# Reaction rule for the 300 nm oxide samples

Dear Ilse,

For the simulated 300 nm oxide on silicon, use rule D, with the neighbour coupling set to 5 %. Of the four rules I compared, it is the only one that keeps the silicon–oxide front within your limit of four silicon layers rms at that thickness. The curves come from model formulas for a large, initially flat Si(001) surface, divided into columns one atom wide that are consumed by random reaction events.

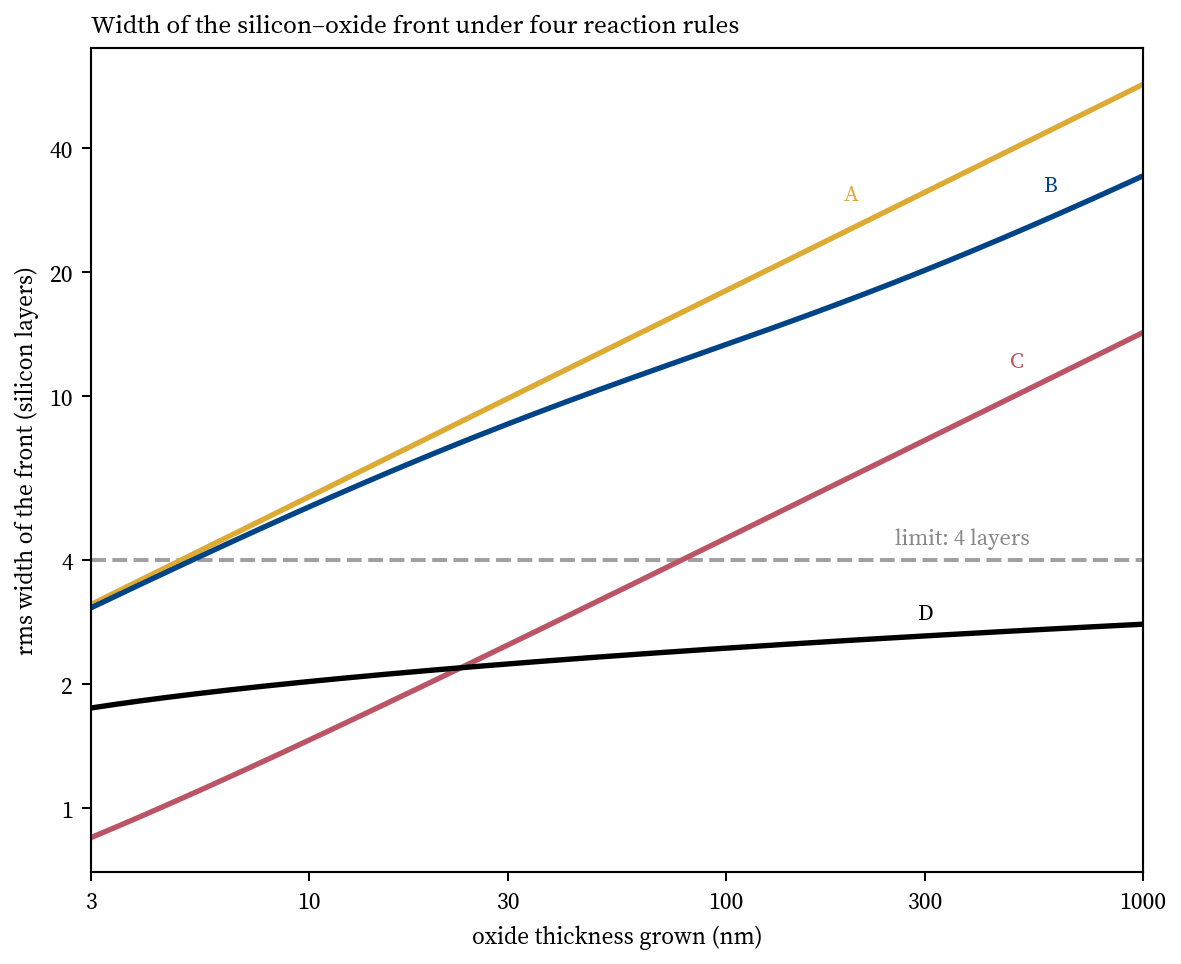

The rules differ in what sets a column's reaction rate:

- **A:** nothing; every column reacts at the same constant rate.
- **B:** the column's own oxide, which slows the supply of oxidant.
- **C:** an internal clock; each layer needs 16 random steps in sequence.
- **D:** the four nearest neighbours; a column ahead of them slows down, and one behind speeds up.

Go up from 300 nm on the horizontal axis. Only the black curve is still below the dashed line, and its height there is the front width to expect in your samples. Multiply by 0.136 nm per layer if you want it as a length.

I know you already have rule C in your code, so here is how far it will take you. Find where the yellow curve A meets the dashed line, and multiply that thickness by 16. You should land close to where the red curve C meets it. Sixteen steps per layer cut the variance of the depth about sixteenfold, so the same width is reached at about sixteen times the thickness. That second crossing is the thickest oxide for which your present code meets the limit.

You could push C further by adding steps, but the price rises with thickness. At 300 nm, C reads about 7.8 layers. The width falls as one over the square root of the number of steps, so you would need

$$16\times\left(\frac{7.8}{4}\right)^2\approx 61$$

steps per layer, and twice as many again for an oxide twice as thick. The clock makes each column more regular, but it never tells a column that it has drifted away from the others.

Rule D does, and one setting serves your whole range. Its curve reads about 2.45 layers at 100 nm and 2.8 at 1000 nm. Squared, that is 6.0 and 7.8, a gain of 1.8 for a tenfold thickness. At late times this model adds nearly the same amount to the squared width with every further factor of ten. Your limit squared is 16, so reaching it would take

$$\frac{16-7.8}{1.8}\approx 4.6$$

more factors of ten beyond 1000 nm, which means centimetres of oxide. You won't need to retune the coupling for thicker samples.

For thin samples, look at where the red and black curves cross. To the left of that point C gives the sharper front, so keep it there if you want the smallest width. If you only need to stay under four layers, D will do at every thickness drawn.

To set up D, take a column's rate relative to the average and add 0.05 for each layer by which a neighbour is ahead of it; subtract 0.05 for each layer by which a neighbour is behind. Sum over the four neighbours. A column one layer ahead of all four then reacts 20 % more slowly. Set any negative rate to zero; in a test run to 10 nm this was needed for only 0.01 % of the rates, and the width agreed with the formula. Please keep an eye on that share in your longer run.

The 5 % is an assumed strength, not one derived from the chemistry of the interface. It is a sound setting for making samples with a sharp front, but the resulting width shouldn't be quoted as a prediction for a real wafer.

Best wishes,
Tomasi